Student: I have five heavily Mg-doped In₀.₁Ga₀.₉N contact layers, each with an acceptor density N_A, a compensating donor density N_D and a hole density p at T = 300 K. The values are made for the exercise and rounded as data are. In units of N₀ = 10¹⁸ cm⁻³ they read:

Layer    N_A/N₀    N_D/N₀    p/N₀
1        5.2       0.21      0.24
2        9.7       0.48      0.35
3        21        1.2       0.43
4        39        3.1       0.63
5        82        7.8       0.97

Each entry has an independent Gaussian error with a standard deviation of η = 5 % of its value. I am to find the ionisation energy E₀ of an isolated acceptor and the relative permittivity ε_r, with their errors. But nothing in the table is an energy. How can it contain either of them?

Lecturer: Through the fraction of acceptors that are ionised. Take each layer as uniform, neutral and in equilibrium, with one acceptor level, fully ionised donors, no conduction electrons, and holes that obey Boltzmann statistics. Call the density of ionised acceptors N. Neutrality requires

N = p + N_D.   (1)

Measure the acceptor level E_A and the Fermi level E_F upwards from the valence-band edge, and let k be Boltzmann's constant. Then p = N_V exp(−E_F/kT), where N_V is the effective density of states, and the ratio of neutral to ionised acceptors is (N_A − N)/N = g exp[(E_A − E_F)/kT], where g is the acceptor degeneracy. Divide the first relation by the second and E_F drops out:

pN/(N_A − N) = (N_V/g) exp(−E_A/kT).

Solved for the energy, this turns each row of your table into a value of E_A, which I shall call y:

y = kT ln[(N_V/g)(N_A − N)/(pN)].   (2)

We assume N_V = 4 × 10¹⁹ cm⁻³ and g = 4. What we infer with these assumed parameters belongs to the model, and is no statement about the real alloy.

Student: With kT = 25.85 meV I get 157.3 meV for layer 1 and 115.2 meV for layer 5. It is the same acceptor in the same host. Why should it have two ionisation energies?

Lecturer: Because the hole is released into different surroundings. Here is the second set of premises. The ionised acceptors are point charges −q, with q the elementary charge, placed independently and uniformly in a medium of permittivity ε = ε_r ε₀. A released hole sits at a position independent of theirs and has the Coulomb energy −q²/(4πεr), in SI units, with the nearest of them at distance r. We lower the energy of the free hole by the average of this attraction and leave the energy of the bound hole unchanged. Since E_A is the difference between the two energies,

E_A = E₀ − Δ,   Δ = (q²/4πε)⟨1/r⟩.

The parameters E₀ and ε_r are taken to be the same in all five layers.

Student: I object. A bound hole has a nearest ionised neighbour too. If I gave it the same energy, the lowering would cancel. And what about the second neighbour, the donors and the other holes?

Lecturer: With equal shifts it would cancel. The model treats an acceptor with its bound hole as one neutral object with no Coulomb energy, and it counts one interaction, that of the free hole with its nearest ionised acceptor. These are premises. The average we are about to take does not prove them, and the parameters we infer are conditional on them.

Student: Then I need the distribution of r.

Lecturer: Ask first for the probability that a sphere of volume V = 4πr³/3 around the hole is empty. Cut it into M small cells, each occupied independently with probability NV/M. All are empty with probability (1 − NV/M)^M, which tends to exp(−NV) as M grows. That is the probability that the nearest charge lies beyond r, so minus its derivative is the probability density of the nearest-neighbour distance:

P(r) = 4πN r² exp(−4πN r³/3).

Put r₀ = (4πN/3)^(−1/3) and t = (r/r₀)³. Then P(r) dr = exp(−t) dt, and for any power n > −3 the integral over t from 0 to ∞ is a gamma function:

⟨rⁿ⟩ = r₀ⁿ ∫ t^(n/3) exp(−t) dt = r₀ⁿ Γ(1 + n/3).   (3)

The case n = 0 shows that P is normalised. The case n = −1 gives ⟨1/r⟩ = Γ(2/3)/r₀, and therefore

E_A = E₀ − f q² N^(1/3)/(4πε),   f = Γ(2/3)(4π/3)^(1/3) = 2.183.   (4)

Student: Why is it N in there? I would have plotted against the Mg density, or else against p.

Lecturer: Neutral acceptors carry no net charge, so N_A counts too many. An acceptor ionised by a donor is as charged as one that has released a hole, so p counts too few. In layer 5 the donors account for 89 % of the ionised acceptors, and using p in place of N would make Δ too small by the factor (N/p)^(1/3) = 2.08.

Now define x = (N/N₀)^(1/3). Equation (4) becomes a straight line,

y = E₀ − s x,   s = C/ε_r,   C = f q² N₀^(1/3)/(4πε₀) = 314.3 meV,   (5)

with Δ = s x. The intercept is E₀, and the slope gives ε_r. Your data become:

Layer    N/N₀     x        y (meV)
1        0.45     0.766    157.3
2        0.83     0.940    147.9
3        1.63     1.177    145.3
4        3.73     1.551    129.6
5        8.77     2.062    115.2

The two end points give a preliminary value s₀ = (y₁ − y₅)/(x₅ − x₁) = 32.5 meV.

Student: So I put an error bar on x and another on y, combine them in quadrature and fit.

Lecturer: Quadrature needs independent errors, and these two come from the same readings. If N_D is read too high, N is too high, so x rises and y falls. The point moves partly along the falling line, and a displacement along the line does no harm to the fit. The quantity to follow is the vertical distance from the true line,

ρ = y + s x − E₀,   (6)

which vanishes for error-free data. We work to first order in the errors. From (2) and from the definition of x,

δy = kT [(δN_A − δN)/(N_A − N) − δp/p − δN/N],
s δx = (Δ/3) δN/N.

Introduce two abbreviations,

a = kT N_A/(N_A − N),   b = a − Δ/3.

The coefficient of δN_A/N_A in δy is a. The coefficient of δN/N in δy is −kT [N/(N_A − N) + 1] = −a, and adding s δx changes it to −b. With δN = δp + δN_D from (1),

ρ = a δN_A/N_A + c_p δp/p + c_D δN_D/N_D,
c_p = −(kT + b p/N),   c_D = −b N_D/N.   (7)

These three relative errors are independent, so here quadrature applies. The standard deviation of ρ is

σ = η √(a² + c_p² + c_D²).   (8)

With Δ = s₀x the values, all in meV, are:

Layer    a       c_p      c_D      σ
1        28.3    -36.5    -9.3     2.36
2        28.3    -33.5    -10.5    2.25
3        28.0    -29.9    -11.2    2.12
4        28.6    -27.8    -9.8     2.05
5        28.9    -26.6    -5.9     1.99

Student: Does that Δ/3 change anything worth the trouble?

Lecturer: Look at the donors in layer 5. Their effect on y alone has the coefficient −a N_D/N = -25.7 meV. With the shift of x included it is -5.9 meV, less than a third as large in magnitude. In every layer c_D is the smallest of the three coefficients in magnitude, so a given relative error in N_D costs less than the same error in N_A or p.

Student: All right, then the fit. I give layer i the weight w_i = 1/σ_i² and minimise χ² = Σ w_i (y_i + s x_i − E₀)².

Lecturer: Yes, with the weights held fixed. Write

W = Σ w_i,   x̄ = Σ w_i x_i/W,   ȳ = Σ w_i y_i/W,
u_i = x_i − x̄,   S = Σ w_i u_i²,

and note that Σ w_i u_i = 0. Setting the derivative of χ² with respect to E₀ to zero gives E₀ = ȳ + s x̄. Insert that, and χ² becomes Σ w_i (y_i − ȳ + s u_i)². Setting its derivative with respect to s to zero gives the estimates, which I mark with hats:

ŝ = −Σ w_i u_i y_i/S,   Ê₀ = ȳ + ŝ x̄.   (9)

Student: I find W = 1.09 meV⁻², S = 0.239 meV⁻², x̄ = 1.353 and ȳ = 137.3 meV. Then ŝ = 31.9 meV, Ê₀ = 180.5 meV and ε_r = C/ŝ = 9.85. But this is circular. We used a slope to make the weights, and the weights to find the slope.

Lecturer: Then put ŝ in place of s₀ in (8). The largest change in any of the five σ_i is 0.25 %, so the standard deviations we used agree to that level with those from the fitted slope. We can also test the line itself. The residuals y_i + ŝ x_i − Ê₀ are 1.3, -2.6, 2.4, -1.5 and 0.5 meV, and they give χ² = 3.5. For a linear fit of two parameters to five points with Gaussian errors, χ² has three degrees of freedom, hence mean 3 and standard deviation √6. Our value lies within one standard deviation of the mean.

Student: Now the errors of the parameters. Formula (9) is linear in the y_i, but the x_i are noisy as well. I don't see how the usual formulas can hold.

Lecturer: That is what ρ is for. By (6), the measured values obey y_i = E₀ − s x_i + ρ_i, with the true E₀ and s and the measured x_i. Insert this in (9), and use Σ w_i u_i = 0 and Σ w_i u_i x_i = S. The errors δs = ŝ − s and δE₀ = Ê₀ − E₀ are

δs = −Σ w_i u_i ρ_i/S,   δE₀ = ρ̄ + x̄ δs,   (10)

where ρ̄ = Σ w_i ρ_i/W. The ρ_i are already of first order, so errors in the w_i and u_i that multiply them enter at second order and drop out of our calculation. The ρ_i are independent, with variances 1/w_i. Thus δs has the variance Σ w_i u_i²/S² = 1/S, and ρ̄ has the variance Σ w_i/W² = 1/W. Their covariance is −Σ w_i u_i/(WS), which is zero. It follows that

var(ŝ) = 1/S,   var(Ê₀) = 1/W + x̄²/S,   cov(Ê₀, ŝ) = x̄/S.   (11)

Since ε_r = C/s, the relative error of ε_r equals that of s in magnitude. With one standard deviation as the quoted error,

E₀ = (180.5 ± 2.9) meV,
s = (31.9 ± 2.0) meV,
ε_r = 9.85 ± 0.63.

The slope lies 16 standard deviations from zero. The inferred lowering runs from 24.5 meV in layer 1 to 65.8 meV in layer 5.

Student: The error of E₀ is larger than the σ of any single layer. How can five measurements do worse than one?

Lecturer: None of them measures E₀. It is the value of the line at x = 0, and your data begin at x = 0.77. At x̄ the line is known to 1/√W = 0.96 meV. Carrying it from there to zero adds x̄/√S = 2.77 meV in quadrature. A steeper line through the same central point has a higher intercept, so the errors of Ê₀ and ŝ are correlated. By (11) the correlation coefficient is x̄/√(x̄² + S/W) = 0.945.

The ionisation energy E_A is plotted here against x, with your five values y_i at T = 300 K for the assumed N_V and g, the fitted line, and a curve one standard deviation of the line to either side. The two curves are closest at x̄ = 1.353, among the data. They spread apart across the empty stretch below x = 0.77, and at x = 0 they mark the error of ±2.9 meV on the intercept Ê₀ = 180.5 meV.

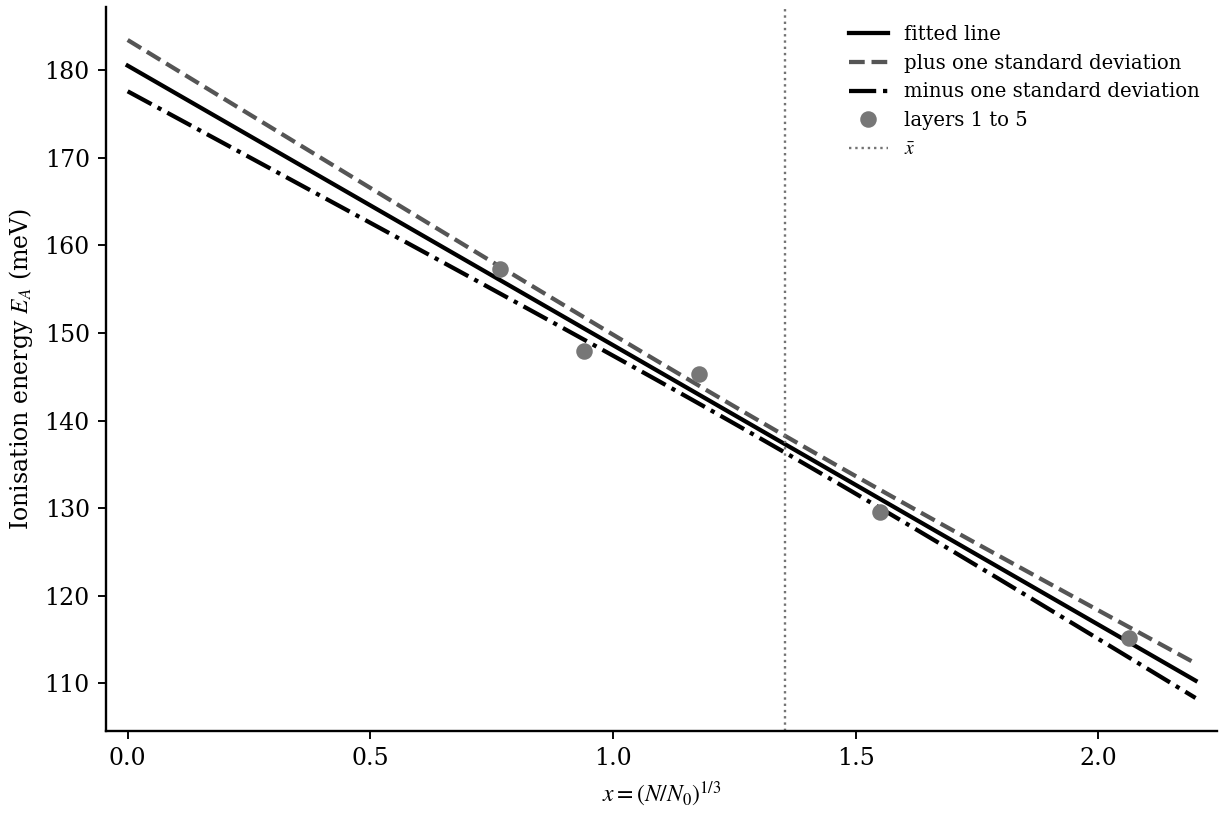

Student: There is a scatter you have left out. The distance r is random, so the Coulomb energy varies from hole to hole. By (3) with n = −2, its standard deviation divided by Δ is √[Γ(1/3)/Γ(2/3)² − 1] = 0.679. In layer 5 that makes 45 meV, more than ten times σ. Shouldn't that be in the weights?

Lecturer: The weights describe how the result for a layer would scatter if its readings were repeated. In our model the average over r is taken first, and the single energy (4) then enters the equilibrium condition. Given N_A and N_D, nothing random is left in that condition, so your spread adds nothing to σ. Replacing the distribution by its mean is one of the premises, and the errors (11) are errors within those premises.

Student: Then at least the good χ² confirms the factor f.

Lecturer: It does not. By (5) the data see f and ε_r in the combination f/ε_r. Suppose you had taken the Coulomb energy at the mean distance instead of the mean Coulomb energy. Equation (3) with n = 1 gives ⟨r⟩ = Γ(4/3) r₀, so you would have had f′ = (4π/3)^(1/3)/Γ(4/3) = 1.805. The reflection formula for the gamma function gives

f/f′ = Γ(2/3)Γ(4/3) = 2π/(3√3) = 1.209.

You would have found the same line, the same E₀ and the same χ², and reported ε_r = 8.15. That is a shift of 2.7 standard deviations which leaves no trace in the residuals. To test f you need ε_r from an independent measurement.

Student: That makes me distrust the assumed N_V and g too. What if they are wrong?

Lecturer: Multiply N_V/g by a factor μ. By (2) every y_i rises by kT ln μ, while the x_i and the weights stay as they were. In (9) the slope is unchanged, because Σ w_i u_i = 0, and so

Ê₀ → Ê₀ + kT ln μ,   ε_r → ε_r.

For μ = 2 the shift is 17.9 meV, more than five times the statistical error of E₀. At one temperature the data fix the combination E₀ − kT ln(N_V/g), and more layers measured at that temperature cannot separate its two terms.

Student: And if the errors in the table are not independent? Say all the densities were obtained from numbers per unit area, with one faulty thickness calibration.

Lecturer: Then N_A, N_D and p are all multiplied by one factor λ, and so is N. The argument of the logarithm in (2) is divided by λ, so every y_i falls by kT ln λ, and every x_i is multiplied by λ^(1/3). The preliminary slope is divided by λ^(1/3), which leaves Δ and the weights unchanged. The fit therefore returns

Ê₀ → Ê₀ − kT ln λ,   ŝ → ŝ λ^(−1/3),   ε_r → ε_r λ^(1/3),

with the same residuals as before. For λ = 1.1, E₀ comes out too low by 2.5 meV and ε_r too high by 3.2 %. This error does not average down with the number of layers, and χ² does not reveal it.

Student: With parameters this entangled, can I predict anything? Take a new contact layer with N_A = 6 × 10¹⁹ cm⁻³ and N_D = 5 × 10¹⁸ cm⁻³, both free of error, at the same temperature. More holes mean more ionised acceptors, a lower E_A and still more holes. I am not even sure there is a single answer.

Lecturer: We must solve ρ = 0 for p, with (1) and (2) inserted in (6). As p goes to zero, ρ tends to +∞, and as p approaches N_A − N_D it tends to −∞, so there is a root. By (7), the derivative of ρ with respect to ln p is c_p = −(kT + b p/N). Now a > kT, so b > kT − Δ/3. If Δ < 6kT, then b > −kT, and because p/N ≤ 1, c_p is negative. Over the whole range of p we have N < N_A, so Δ stays below s (N_A/N₀)^(1/3) = 125 meV, while 6kT = 155 meV. Hence ρ falls monotonically, and the root is unique.

Solving numerically gives p = 8.0 × 10¹⁷ cm⁻³, with x = 1.796 and E_A = 123.2 meV. With the same E₀ and no lowering, the equation would give p = 1.0 × 10¹⁷ cm⁻³. In the model, the ionised neighbours raise the hole density by a factor of 8.0.

Student: And for the error of E_A = E₀ − s x, I add the errors of E₀ and of s x in quadrature and get 4.7 meV.

Lecturer: You have dropped the covariance. By (10), the error of the line at a given x is

δE₀ − x δs = ρ̄ + (x̄ − x) δs.

The two terms on the right are uncorrelated, so its standard deviation is

σ_E(x) = √[1/W + (x − x̄)²/S],   (12)

which is 1.3 meV here, less than a third of your figure. To carry this into p, require that ρ remain zero when the parameters change. From (6) and (7), c_p δp/p + x δs − δE₀ = 0, so

δp/p = (δE₀ − x δs)/c_p.   (13)

The feedback you were worried about is contained in c_p, which is -27.2 meV for this layer. The relative error of the predicted hole density is σ_E/|c_p| = 4.9 %.

Student: Plus the large uncertainty from N_V/g.

Lecturer: That one cancels. The equation ρ = 0 contains E₀ and N_V/g in the combination E₀ − kT ln(N_V/g), which is the one the data fix. Changing the assumed value moves Ê₀ but leaves the predicted p at this temperature unchanged.

So, for uniform neutral layers with Boltzmann holes, independently placed ionised acceptors, the mean nearest-neighbour lowering (4) and independent errors carried to first order, the data give ε_r = 9.9 ± 0.6 and, with the assumed N_V and g, E₀ = (181 ± 3) meV. For your new layer they predict p = 8.0 × 10¹⁷ cm⁻³ with a standard deviation of 5 %.